# Critical voltage for thermal runaway in an activated conduction path

**The result under comment.** A path of conductance $G(T)=G_p\,e^{-E/kT}$ carries a fixed voltage $V$. Its heat flows through a thermal resistance $R_{th}$ to a stage at temperature $T_0$. If $E>4kT_0$, the cool steady state, which starts from $T=T_0$ at $V=0$, is lost at

$$T_c=\frac{E}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E}}\right],\qquad V_c^2=\frac{T_c-T_0}{R_{th}\,G(T_c)} .$$

For $kT_0\ll E$ this becomes $V_c^2\simeq kT_0^2/[\mathrm e\,E R_{th}G(T_0)]$, where $\mathrm e$ is the base of natural logarithms.

**Beside "a path of conductance $G(T)$".** Temperatures are absolute, $E$ is an energy per carrier, and $k$ is Boltzmann's constant. The path has one temperature $T$. The constants $G_p$, $E$ and $R_{th}$ are positive and depend on neither $T$ nor $V$. The voltage $V$ is the drop across the path itself. The Joule power is $GV^2$, so a steady state obeys

$$T=T_0+R_{th}\,G(T)\,V^2. \tag{1}$$

## First derivation: the voltage that each temperature needs

**Beside "steady state".** Equation (1) is awkward to solve for $T$ but simple to solve for $V^2$. The squared voltage that holds the path at a chosen $T>T_0$ is

$$W(T)=\frac{T-T_0}{R_{th}G(T)} .$$

Every crossing of $W(T)$ with the level $V^2$ is a steady state. The logarithmic slope is

$$\frac{d\ln W}{dT}=\frac{1}{T-T_0}-\frac{E}{kT^2}
=\frac{kT^2-E(T-T_0)}{kT^2\,(T-T_0)} . \tag{2}$$

The first term comes from heat loss, which grows with $T$. The second comes from the conductance, whose growth lowers the voltage needed.

**Beside the square root.** The numerator of (2) vanishes when $kT^2-ET+ET_0=0$, that is at

$$T_\pm=\frac{E}{2k}\left[1\pm\sqrt{1-\frac{4kT_0}{E}}\right].$$

For $E>4kT_0$ both roots are real, and both exceed $T_0$, because $T_\pm-T_0=kT_\pm^2/E>0$. The numerator is positive below $T_-$, negative between the roots and positive above $T_+$. Hence $W$ rises from zero to a maximum at $T_-$, falls to a minimum at $T_+$, and then rises without bound, since $G$ cannot exceed $G_p$. The minus sign in $T_c$ selects the maximum.

For $E\le 4kT_0$ the numerator is nowhere negative. Then $W$ increases throughout, each voltage has one steady state, and there is no runaway.

**Beside "is lost".** To show where the temperature goes, give the path a constant heat capacity $C>0$:

$$C\frac{dT}{dt}=G(T)V^2-\frac{T-T_0}{R_{th}}=G(T)\,\bigl[V^2-W(T)\bigr]. \tag{3}$$

The path warms where $W<V^2$ and cools where $W>V^2$. A crossing on a rising part of $W$ is therefore stable, and one on the falling part is unstable.

For $V^2<W(T_-)$, a path that starts at $T_0$ warms up to the first crossing, below $T_-$, and settles there. For $V^2>W(T_-)$, the bracket in (3) is positive from $T_0$ to beyond $T_+$. The temperature then passes $T_-$ and climbs to the one remaining crossing, on the upper rising part. What disappears is the cool steady state; equation (1) retains a hot one. So $T_c=T_-$ and $V_c^2=W(T_c)$, which is the stated result.

## Second derivation: the heating series and its radius of convergence

This route expands the temperature in powers of $V^2$ and asks at which voltage the expansion fails. It uses no heat capacity.

**Beside equation (1), in scaled form.** Let $G_0=G(T_0)$ and define

$$s=\frac{T-T_0}{T},\qquad \beta=\frac{E}{kT_0},\qquad \lambda=\frac{R_{th}G_0V^2}{T_0}.$$

Then $T=T_0/(1-s)$, $\;T-T_0=T_0\,s/(1-s)$ and $G=G_0e^{\beta s}$. Equation (1) becomes

$$s=\lambda\,\varphi(s),\qquad \varphi(s)=(1-s)\,e^{\beta s}. \tag{4}$$

**Beside "starts from $T=T_0$".** Since $\varphi$ is analytic and $\varphi(0)=1$, Lagrange's inversion theorem gives the solution that vanishes with $\lambda$ as $s=\sum_{n\ge1}c_n\lambda^n$, with

$$c_n=\frac1n\,[z^{n-1}]\,\varphi(z)^n=\frac1n\sum_{j=0}^{n-1}(-1)^j\binom nj\frac{(n\beta)^{n-1-j}}{(n-1-j)!}. \tag{5}$$

Here $[z^{m}]$ means "coefficient of $z^m$ in". The first terms are

$$s=\lambda+(\beta-1)\lambda^2+\left(\tfrac32\beta^2-3\beta+1\right)\lambda^3+\dots$$

**Beside the growth of the coefficients.** By Cauchy's formula, with $\psi(z)=\varphi(z)/z$,

$$c_n=\frac{1}{2\pi i\,n}\oint \psi(z)^n\,dz$$

on a circle about the origin. For large $n$ the integral is governed by a saddle point, where

$$\frac{d\ln\psi}{dz}=\beta-\frac1{1-z}-\frac1z=0,\qquad\text{so}\qquad z(1-z)=\frac1\beta .$$

Take $\beta>4$ and write $D=\sqrt{1-4/\beta}$. The smaller root is $s_c=(1-D)/2$, and the circle is given the radius $s_c$.

The saddle must dominate that circle. With $z=s_ce^{i\theta}$ and $u=\cos\theta$,

$$|\psi|^2=\frac{(1+s_c^2-2s_cu)\,e^{2\beta s_cu}}{s_c^2}.$$

This increases with $u$ if $\beta(1+s_c^2-2s_cu)>1$. The left side is at least $\beta(1-s_c)^2=(1-s_c)/s_c$, which exceeds 1 because $s_c<1/2$. So $|\psi|$ has its single largest value at $\theta=0$.

At the saddle,

$$\frac{d^2\ln\psi}{dz^2}=\frac1{s_c^2}-\frac1{(1-s_c)^2}=\beta^2D>0 .$$

The circle crosses the real axis at right angles, so along it the integrand is a Gaussian of the displacement from $s_c$. Laplace's method gives

$$c_n\sim\frac{\lambda_c^{-n}}{\beta\sqrt{2\pi D}\;n^{3/2}},\qquad \lambda_c=\frac1{\psi(s_c)}=\frac{s_c\,e^{-\beta s_c}}{1-s_c}. \tag{6}$$

The radius of convergence is therefore $\lambda_c$.

**Beside the step from "series fails" to "state is lost".** A series can fail while its function continues, so one more argument is needed.

- For $0<\lambda<\lambda_c$ the sum obeys $\lambda\psi(s)=1$. It starts at $s=0$ and cannot reach $s_c$, because $\psi(s_c)=1/\lambda_c$.
- By (6), the terms of $\sum nc_n\lambda_c^{n}$ fall as $n^{-1/2}$ and are eventually positive. Hence $ds/d\lambda\to\infty$ as $\lambda\to\lambda_c$.
- Differentiating $\lambda\psi(s)=1$ gives $ds/d\lambda=-\psi/(\lambda\,\psi')$. An infinite slope requires $\psi'\to0$, so $s\to s_c$.
- The positive second derivative makes $\psi$ a local minimum along the real axis. Near $s_c$, then, $\lambda\psi(s)=1$ has no real solution with $\lambda>\lambda_c$.

The cool branch ends at $\lambda_c$.

**Beside the return to kelvins and volts.** From $s_c(1-s_c)=1/\beta$,

$$T_c=\frac{T_0}{1-s_c}=\beta s_cT_0=\frac{E}{2k}(1-D).$$

From (6),

$$V_c^2=\frac{T_0\lambda_c}{R_{th}G_0}=\frac{T_0\,s_c/(1-s_c)}{R_{th}G_0e^{\beta s_c}}=\frac{T_c-T_0}{R_{th}G(T_c)} .$$

This is the stated result again.

## Comments on the short formula

**Beside the factor $\mathrm e$.** It is tempting to put $T_c\simeq T_0$ everywhere, but the conductance does not allow it. Since $\beta s_c=T_c/T_0$,

$$\frac{G(T_c)}{G(T_0)}=e^{T_c/T_0},\qquad V_c^2=\frac{kT_c^2}{E\,R_{th}G(T_0)}\,e^{-T_c/T_0}. \tag{7}$$

Both relations hold for every $E>4kT_0$. As $kT_0/E\to0$ the temperature rise vanishes relative to $T_0$, yet the conductance still grows by the factor $\mathrm e$.

**Beside "for $kT_0\ll E$".** In the bracket for $T_c$ two nearly equal numbers are subtracted. Multiplying above and below by $1+D$ removes this:

$$T_c=\frac{2T_0}{1+\sqrt{1-4kT_0/E}} .$$

So $a=T_c/T_0$ lies between 1 and 2. Let $V_a$ be the voltage from the short formula. By (7),

$$\frac{V_c^2}{V_a^2}=a^2e^{1-a}=1+\frac{kT_0}{E}+O\!\left(\frac{kT_0}{E}\right)^2 .$$

The function $a^2e^{1-a}$ equals 1 at $a=1$ and increases up to $a=2$. The short formula therefore gives a voltage below $V_c$.

## A model path on a heated stage

**Beside the symbols, with numbers.** Consider a model of a conduction path in an Fe-doped SrTiO₃ film on a stage at 500 K. Its assumed parameters are $E$ = 0.6 eV, $R_{th}$ = 10⁶ K/W and $G(T_0)$ = 10⁻⁶ A/V. The results belong to this model, not to the material.

| Quantity | Value |
|---|---|
| $E/kT_0$ | 13.9 |
| $T_c$ | 542 K |
| $T_c-T_0$ | 42.2 K |
| $G(T_c)/G(T_0)$ | 2.96 |
| $V_c$, full formula | 3.78 V |
| $V_a$, short formula | 3.63 V |

The series gives its own estimate. By (6), $\lambda_c\simeq(c_n/c_{n+1})\,[n/(n+1)]^{3/2}$ for large $n$. With $n=40$ and the coefficients (5), the critical voltage is 3.78 V, which agrees with the full formula to within one part in a thousand.

The voltage $\sqrt{W(T)}$ that holds the model path at a steady temperature $T$ is plotted against $T$, with $T_0$ = 500 K, $E$ = 0.6 eV, $R_{th}$ = 10⁶ K/W and $G(T_0)$ = 10⁻⁶ A/V held fixed. It rises along the stable cool states to its maximum $V_c$ at $T_c$, then falls along the unstable ones. A level above $V_c$ meets the curve nowhere in the plotted range, so the cool steady state is lost.

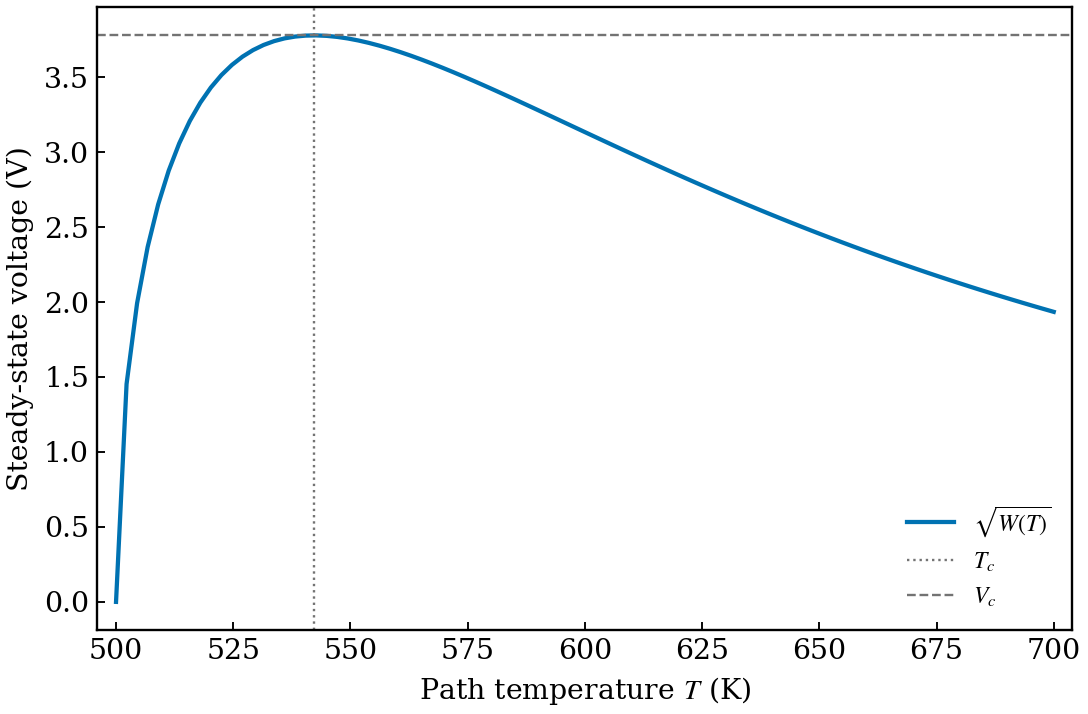

## What each route assumes

**Both routes** assume a single path temperature, a fixed voltage across the path, an ohmic conductance with constant $G_p$ and $E$, a constant $R_{th}$, and $E>4kT_0$ for a loss to occur.

**The first route** needs $G(T)$ to be differentiable, so that the slope of $W$ exists. Its account of the runaway adds equation (3), with a constant positive heat capacity. The value of $C$ sets the pace and does not enter $V_c$. This route also covers $E\le4kT_0$ and finds the hot steady state.

**The second route** needs more of the conductance: $\varphi$ must be analytic, on the whole circle as well as at the origin. It needs $\beta>4$ strictly, since $D=0$ removes the Gaussian in (6). It follows the branch that begins at $T_0$ and makes no statement about time or about the hot state.

**Where they meet.** The saddle condition $s(1-s)=1/\beta$, written in temperatures, is $kT^2=E(T-T_0)$, the zero of (2). The first route reaches it as the highest voltage on the cool branch, the second as the growth rate of the heating series.